# CEST: steady state, labelling efficiency and optimum exchange rate

## Premises

**Lecturer:** In chemical exchange saturation transfer (CEST) a nucleus moves between an abundant site A and a dilute site B. We irradiate continuously and ask for the steady-state value of $Z=A_z/M_0$. Here $\mathbf A$ and $\mathbf B$ are the magnetisations of the two sites, $z$ is the direction of the static field, and $M_0$ is the equilibrium magnetisation of A. We start from four premises.

1. The nuclei are uncoupled spins 1/2 that obey the Bloch equations at each site. The longitudinal and transverse relaxation rates are $R_1>0$ and $R_2>0$ at A, and $R_{1B}$ and $R_{2B}$, neither negative, at B.
2. Exchange consists of instantaneous first-order jumps that preserve the spin direction. The rate constant from B to A is $k$. The populations are in chemical equilibrium at the ratio $f=[\mathrm B]/[\mathrm A]$, so detailed balance makes the rate constant from A to B equal to $fk$. The equilibrium magnetisation of B is $fM_0$.
3. The radio-frequency field has constant amplitude and rotates about $z$. In the frame rotating with it, it lies along $x$ and has the nutation frequency $\omega_1>0$.
4. Longitudinal relaxation at B is omitted: $R_{1B}=0$.

Frequencies are angular. The offsets $\Delta_A$ and $\Delta_B$ are the signed Larmor frequencies minus the frequency of the frame, and $\delta=\Delta_B-\Delta_A\neq0$ is the separation of the lines. A magnetisation $\mathbf M$ at offset $\Delta$ precesses as $\dot{\mathbf M}=(\omega_1,0,\Delta)\times\mathbf M$. A scalar added to a matrix stands for that multiple of the unit matrix.

**Student:** I object to the fourth premise. Why should a nucleus stop relaxing when it changes molecule?

**Lecturer:** We shall lift that premise once the main result stands, and derive the correction. With it, the Bloch equations and the exchange terms combine into the Bloch–McConnell equations

$$\dot{\mathbf A}=-(L_A+fk)\mathbf A+k\mathbf B+R_1M_0\hat{\mathbf z},\qquad \dot{\mathbf B}=-(L_B+k)\mathbf B+fk\mathbf A,\tag{1}$$

$$L_A=\begin{pmatrix}R_2&\Delta_A&0\\-\Delta_A&R_2&\omega_1\\0&-\omega_1&R_1\end{pmatrix},\qquad L_B=\begin{pmatrix}R_{2B}&\Delta_B&0\\-\Delta_B&R_{2B}&\omega_1\\0&-\omega_1&0\end{pmatrix}.$$

The antisymmetric parts of these matrices describe precession, and the diagonal parts relaxation.

**Student:** These are six driven equations. How do you know that they settle at all, and on one state?

**Lecturer:** Let $\mathbf u$ and $\mathbf v$ be the differences in $\mathbf A$ and $\mathbf B$ between two solutions. They obey (1) without the source term. For $Q=f|\mathbf u|^2+|\mathbf v|^2$ we then find

$$\tfrac12\dot Q=-f\,\mathbf u\cdot L_A\mathbf u-\mathbf v\cdot L_B\mathbf v-k|\mathbf v-f\mathbf u|^2.$$

Precession drops out of the scalar products, so none of the three terms is positive. The first is negative unless $\mathbf u=0$, and in that case the last is negative unless $\mathbf v=0$. Hence $Q$ decays exponentially, and every initial state approaches the same steady state.

## The steady state

**Lecturer:** Set $\dot{\mathbf B}=0$ in (1). This gives $\mathbf B=fkG\mathbf A$ with $G=(L_B+k)^{-1}$. Write $p=k+R_{2B}$. The determinant of $L_B+k$ is $D=k(p^2+\Delta_B^2)+p\omega_1^2$, and the cofactors give

$$G=\frac1D\begin{pmatrix}kp+\omega_1^2&-k\Delta_B&\Delta_B\omega_1\\k\Delta_B&kp&-p\omega_1\\\Delta_B\omega_1&p\omega_1&p^2+\Delta_B^2\end{pmatrix}.\tag{2}$$

For site A, define the effective field by its size $\omega_e=\sqrt{\omega_1^2+\Delta_A^2}$ and its direction $\mathbf n=(\sin\theta,0,\cos\theta)$, where $\sin\theta=\omega_1/\omega_e$ and $\cos\theta=\Delta_A/\omega_e$. Inserting $\mathbf B$ into $\dot{\mathbf A}=0$ leaves

$$\omega_e\,\mathbf A\times\mathbf n+K\mathbf A=R_1M_0\hat{\mathbf z},\qquad K=\mathrm{diag}(R_2,R_2,R_1)+fk(1-kG).\tag{3}$$

Site B thus acts on A as an addition to the relaxation matrix.

**Student:** If $\mathbf A$ lay along $\mathbf n$, the cross product would vanish. But the source points along $z$, so why should it lie there?

**Lecturer:** We can bound the part $\mathbf A_\perp$ perpendicular to $\mathbf n$. For any vector $\mathbf v$ we have $\mathbf v\cdot(L_B+k)\mathbf v\ge k|\mathbf v|^2$. By the Cauchy–Schwarz inequality $|(L_B+k)\mathbf v|\ge k|\mathbf v|$, so $kG$ cannot lengthen a vector. With $r=\min(R_1,R_2)$ and $\kappa=\max(R_1,R_2)+2fk$, it follows that

$$\mathbf v\cdot K\mathbf v\ge r|\mathbf v|^2,\qquad |K\mathbf v|\le\kappa|\mathbf v|.$$

The scalar product of (3) with $\mathbf A$ removes the cross product and gives $r|\mathbf A|^2\le R_1M_0|\mathbf A|$, that is, $|\mathbf A|\le R_1M_0/r$. The cross-product term in (3) has length $\omega_e|\mathbf A_\perp|$, so

$$\frac{|\mathbf A_\perp|}{M_0}\le\frac{R_1}{\omega_e}\left(1+\frac\kappa r\right).\tag{4}$$

Our fifth premise is a strong effective field: $\kappa/\omega_e\to0$ with $\kappa/r$ bounded. Since $R_1\le\kappa$, the perpendicular part vanishes in this limit.

Now write $\mathbf A=A_\parallel\mathbf n+\mathbf A_\perp$ and take the scalar product of (3) with $\mathbf n$:

$$R_{1\rho}A_\parallel+\mathbf n\cdot K\mathbf A_\perp=R_1M_0\cos\theta,\qquad R_{1\rho}\equiv\mathbf n\cdot K\mathbf n.$$

The second term changes $A_\parallel$ by at most $\kappa|\mathbf A_\perp|/r$, which also vanishes. With $A_z=A_\parallel\cos\theta$ we obtain

$$Z=\frac{R_1\cos^2\theta}{R_{1\rho}},\qquad R_{1\rho}=R_1\cos^2\theta+R_2\sin^2\theta+R_{\rm ex},\tag{5}$$

where $R_{\rm ex}=fk(1-k\,\mathbf n\cdot G\mathbf n)$. One cosine projects the source onto the effective field, and the other projects the magnetisation back onto $z$.

**Student:** You have given a matrix element the name of a relaxation rate. Does anything decay at that rate?

**Lecturer:** Try differences $\mathbf u$ and $\mathbf v$ proportional to $e^{-\lambda t}$. The second of equations (1) gives $\mathbf v=fk(L_B+k-\lambda)^{-1}\mathbf u$. For $|\lambda|\ll k$, replacing the inverse by $G$ changes the first equation by a term of order $f\lambda\mathbf u$. If also $f\ll1$, that equation reads $\omega_e\,\mathbf u\times\mathbf n+K\mathbf u=\lambda\mathbf u$. For the slow mode, with $|\lambda|\ll\omega_e$, this forces $\mathbf u$ along $\mathbf n$, and projection gives $\lambda=R_{1\rho}$. So if $f\ll1$ and $R_{1\rho}\ll k$, it is the decay rate of magnetisation locked along the effective field. The steady state (5) does not need these extra conditions.

## The exchange term and spillover

**Lecturer:** To evaluate $R_{\rm ex}$ we need the four corner elements of (2):

$$D\,\mathbf n\cdot G\mathbf n=(kp+\omega_1^2)\sin^2\theta+2\Delta_B\omega_1\sin\theta\cos\theta+(p^2+\Delta_B^2)\cos^2\theta.$$

Multiply by $k$ and subtract from $D$. Using $p-k=R_{2B}$ and completing a square gives

$$D(1-k\,\mathbf n\cdot G\mathbf n)=k(\Delta_B\sin\theta-\omega_1\cos\theta)^2+kpR_{2B}\sin^2\theta+R_{2B}\omega_1^2.$$

Because $\omega_1\cos\theta=\Delta_A\sin\theta$, the bracket on the right equals $\delta\sin\theta$. Therefore

$$R_{\rm ex}=fk\,\frac{k(\delta^2+pR_{2B})\sin^2\theta+R_{2B}\omega_1^2}{k(p^2+\Delta_B^2)+p\omega_1^2}.\tag{6}$$

**Student:** Then irradiate B and move the lines far apart. For $R_{2B}=0$ your exchange term is proportional to $\sin^2\theta$, which goes to zero. Doesn't the effect disappear?

**Lecturer:** It survives, because $\delta^2\sin^2\theta$ tends to $\omega_1^2$. On the resonance of B we have $\Delta_B=0$, $\Delta_A=-\delta$, $\tan^2\theta=\omega_1^2/\delta^2$ and $D=p(kp+\omega_1^2)$. Equation (5) rearranges to $R_1(1/Z-1)=R_2\tan^2\theta+R_{\rm ex}/\cos^2\theta$. The numerator of the fraction in (6), divided by $\cos^2\theta$, is $p\omega_1^2+R_{2B}(kp+\omega_1^2)\tan^2\theta$. Dividing by $D$ and collecting terms gives

$$R_1\left(\frac1Z-1\right)=fka+R_s,\tag{7}$$

$$a=\frac{\omega_1^2}{\omega_1^2+k(k+R_{2B})},\qquad R_s=\left(R_2+\frac{fkR_{2B}}p\right)\frac{\omega_1^2}{\delta^2}.\tag{8}$$

The term $fka$ is independent of the separation. The term $R_s$ is the spillover, which arises from the tilt of the effective field at A.

**Student:** You discarded $\mathbf A_\perp$, which is bounded by a term in $1/\delta$, and now you keep a term in $1/\delta^2$. Is that consistent?

**Lecturer:** On this resonance we can solve (3) without the fifth premise. Put $g=fk^2/(kp+\omega_1^2)$, which is smaller than $f$. From (2), the nonzero elements of $K$ are $K_{xx}=R_2+fkR_{2B}/p$, $K_{yy}=R_2+fk-gk$, $K_{zz}=R_1+fka$ and $K_{yz}=-K_{zy}=g\omega_1$. The $x$ row of (3) gives $A_x=\delta A_y/K_{xx}$. The $y$ row then gives $A_y=-(1+g)\omega_1K_{xx}A_z/(\delta^2+K_{xx}K_{yy})$, and the $z$ row becomes

$$\frac{R_1}Z=R_1+fka+\frac{(1+g)^2\omega_1^2K_{xx}}{\delta^2+K_{xx}K_{yy}}.$$

The term $fka$ is unchanged. The last term reduces to $R_s$ for $f\ll1$ and $\kappa\ll|\delta|$, so (7) holds for a dilute site with well-separated lines.

Our sixth premise is small spillover, $R_s\ll fka$. Dropping $R_s$ from (7) gives the on-resonance result

$$1-Z=\frac{fka}{R_1+fka}.\tag{9}$$

## Labelling efficiency

**Student:** So far $a$ is an abbreviation. Is it the fraction by which B is saturated?

**Lecturer:** That depends on the reference. For large $|\delta|$, $\mathbf A$ lies along $z$, and $\mathbf B=fkG\mathbf A$ gives $B_z=fA_z\,kp/(kp+\omega_1^2)=(1-a)fA_z$. So $a$, the labelling efficiency, is the fraction by which $B_z$ falls short of $fA_z$, the value that exchange alone would maintain. Relative to thermal equilibrium we have $B_z/(fM_0)=(1-a)Z$ instead.

Exchange carries $fkA_z$ out of A per unit time and returns $kB_z$, a net loss of $fkaA_z$. Setting this equal to the supply $R_1(M_0-A_z)$ reproduces (9). Because the loss competes with relaxation, a dilute site can remove more than the fraction $f$ of the signal: by (9), $1-Z>f$ when $(1-f)ka>R_1$.

**Student:** But $a$ stays finite for $R_{2B}=0$. How can B be saturated if nothing relaxes there?

**Lecturer:** A nucleus arrives with its magnetisation along $z$ and nutates through $\omega_1t$ during a stay of length $t$. First-order exchange gives the stays the probability density $ke^{-kt}$. The mean fraction of $z$ magnetisation that returns is

$$\int_0^\infty ke^{-kt}\cos\omega_1t\,dt=\frac{k^2}{k^2+\omega_1^2},$$

which is $1-a$ for $R_{2B}=0$. The loss comes from nutation, and by (4) the transverse magnetisation that returns does not accumulate at A.

## The optimum exchange rate

**Student:** Faster exchange brings more nuclei to B. Shouldn't the effect keep growing with $k$?

**Lecturer:** Each stay also gets shorter, which lowers $a$. Hold $f$, $\omega_1$, $R_1$ and $R_{2B}$ fixed. By (9), $1-Z$ increases with $fka$, so it is enough to maximise that rate. Divide its numerator and denominator by $k$ and complete the square:

$$fka=\frac{f\omega_1^2}{k+\omega_1^2/k+R_{2B}}=\frac{f\omega_1^2}{2\omega_1+R_{2B}+(k-\omega_1)^2/k}.\tag{10}$$

The last term in the denominator vanishes at $k=\omega_1$ and is positive elsewhere. Hence

$$k_{\rm opt}=\omega_1,\qquad (fka)_{\max}=\frac{f\omega_1/2}{1+R_{2B}/(2\omega_1)}.\tag{11}$$

Transverse relaxation at B lowers the peak without moving it. For $R_{2B}\ll\omega_1$ the height is $f\omega_1/2$ and the efficiency at the peak is 1/2. On the slow side $fka$ approaches $fk$, the rate of visits to B. On the fast side it approaches $f\omega_1^2/k$, which determines $Z$ as long as the fifth and sixth premises hold.

**Student:** Then for a given sample I should set $\omega_1=k$?

**Lecturer:** That does not follow, because (11) is a maximum over $k$ at fixed field. At fixed $k$, (8) shows that $a$ rises monotonically towards 1 with $\omega_1$. The sixth premise limits the field at which (9) applies, since $R_s/(fka)=K_{xx}(\omega_1^2+kp)/(fk\delta^2)$ grows with $\omega_1$.

## Separating $f$ from $k$

**Student:** Equation (10) is unchanged when $k$ is replaced by $\omega_1^2/k$, and a change of $f$ can offset a change of $k$. One value of $Z$ cannot determine both.

**Lecturer:** So we vary the amplitude. From (9), $Z/(1-Z)=R_1/(fka)$, and from (8), $1/a=1+k(k+R_{2B})/\omega_1^2$. Together they give

$$\frac Z{1-Z}=b+\frac m{\omega_1^2},\qquad b=\frac{R_1}{fk},\qquad m=\frac{R_1(k+R_{2B})}f.\tag{12}$$

This is a straight line in $1/\omega_1^2$. The ratio $m/b=k(k+R_{2B})$ contains neither $f$ nor $R_1$, and this quadratic in $k$ has one positive root. With $R_{2B}$ and $R_1$ known,

$$k=\frac{\sqrt{R_{2B}^2+4m/b}-R_{2B}}2,\qquad f=\frac{R_1}{bk}.\tag{13}$$

**Student:** My first objection still stands. Does longitudinal relaxation at B bend the line?

**Lecturer:** Restore the term $R_{1B}(fM_0-B_z)$ in $\dot B_z$. It adds a bounded source to (3) and leaves the bounds on $K$ intact, so $A_x$ and $A_y$ still vanish as $|\delta|\to\infty$. At $\Delta_B=0$ the steady-state equations for $A_z$, $B_y$ and $B_z$ are

$$R_1(M_0-A_z)=fkA_z-kB_z,\qquad pB_y=-\omega_1B_z,$$

$$(k+R_{1B})B_z=\omega_1B_y+fkA_z+fR_{1B}M_0.$$

With $W=\omega_1^2/p$, the last two give $B_z=fM_0(kZ+R_{1B})/(k+R_{1B}+W)$. The first then becomes

$$(1-Z)\left[R_1(k+R_{1B}+W)+fkR_{1B}\right]=fkWZ,$$

so that

$$\frac Z{1-Z}=b+\frac{\eta m}{\omega_1^2},\qquad \eta=1+\frac{R_{1B}}k+\frac{fR_{1B}}{R_1}.\tag{14}$$

The line stays straight and keeps its intercept, while its slope is multiplied by $\eta$. On this resonance the fourth premise can therefore be replaced by $R_{1B}\ll k$ and $fR_{1B}\ll R_1$.

**Student:** But $\eta$ depends on $k$. Doesn't that move the optimum?

**Lecturer:** The part of (14) that depends on $k$ is $[(R_1+fR_{1B})k+R_1(\omega_1^2+R_{1B}R_{2B})/k]/(f\omega_1^2)$. Its two terms have a fixed product, so it is smallest, and $1-Z$ largest, when they are equal:

$$k_{\rm opt}^2=\frac{\omega_1^2+R_{1B}R_{2B}}{1+fR_{1B}/R_1}.\tag{15}$$

## Illustration: ¹³C in CO₂ and bicarbonate

**Lecturer:** Take a model solution in which the ¹³C nucleus has two sites, bicarbonate as A and dissolved CO₂ as B, linked by $\mathrm{CO_2+H_2O\rightleftharpoons HCO_3^-+H^+}$. At fixed pH we treat both directions as pseudo-first-order. A catalyst multiplies both rate constants by the same factor, so it changes $k$ at fixed $f$, as (11) requires.

All parameters are assumed, and the results belong to the model: $f$ = 0.01, $k$ = 20 s⁻¹, $R_1$ = 0.1 s⁻¹, $R_2$ = 1 s⁻¹, $R_{2B}$ = 2 s⁻¹ and $|\delta|/2\pi$ = 3500 Hz. We begin with $R_{1B}=0$ and irradiate the CO₂ line at $\omega_1/2\pi$ = 5 Hz.

**Student:** Can a field of that amplitude satisfy the fifth premise?

**Lecturer:** The premise concerns the effective field at bicarbonate, which the separation dominates. Here $\kappa/\omega_e$ = 6.4 × 10⁻⁵, and (4) bounds $|\mathbf A_\perp|/M_0$ by 6.8 × 10⁻⁵. The labelling efficiency is $a$ = 0.692, so $fka$ = 0.138 s⁻¹, against a spillover rate $R_s$ = 2.1 × 10⁻⁶ s⁻¹. Equation (9) gives $1-Z$ = 0.580, which is 58 times $f$.

The table compares (9) with the steady state of the six equations (1), found by matrix inversion.

| $\omega_1/2\pi$ (Hz) | $a$ | $Z$ from (9) | $Z$ from (1) |
|---|---|---|---|
| 2 | 0.264 | 0.65436 | 0.65436 |
| 5 | 0.692 | 0.41959 | 0.41958 |
| 10 | 0.900 | 0.35721 | 0.35720 |

**Student:** How much would more catalyst gain at the middle amplitude?

**Lecturer:** The effect grows until $k=\omega_1$ = 31.42 s⁻¹. There (11) gives $fka$ = 0.152 s⁻¹, compared with $f\omega_1/2$ = 0.157 s⁻¹, and $1-Z$ reaches 0.604.

The plot below shows $1-Z$ from (9) against $k$ for the three amplitudes of the table, with $f$ = 0.01, $R_1$ = 0.1 s⁻¹ and $R_{2B}$ = 2 s⁻¹ held fixed. On the logarithmic axis each of these curves is symmetric about its maximum at $k=\omega_1$, and the rising curve, obtained from (11), passes through the three maxima. The assumed $k$ = 20 s⁻¹ lies beyond the optimum for the weakest field and short of it for the other two, so a little more catalyst lowers the effect at 2 Hz but raises it at 5 and 10 Hz.

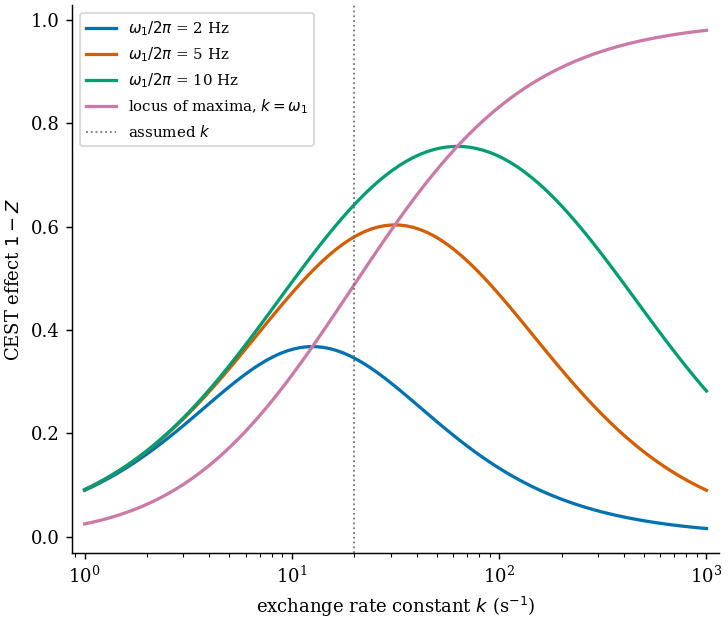

**Student:** And does the straight line return the parameters we put in, even with relaxation at CO₂?

**Lecturer:** Draw it through the first and last rows, using the values from (1). It has $b$ = 0.500 and $m$ = 220 s⁻², and (13) returns $k$ = 20.0 s⁻¹ and $f$ = 0.0100.

Now assume $R_{1B}$ = 0.1 s⁻¹. Equation (14) gives $\eta$ = 1.015, and (15) moves the optimum at the middle amplitude to 31.26 s⁻¹. Solving the six equations with this relaxation term and applying (13) to the same two amplitudes returns $k$ = 20.16 s⁻¹ and $f$ = 0.00992. Leaving $\eta$ out of the analysis thus overestimates the exchange rate and underestimates the ratio of CO₂ to bicarbonate.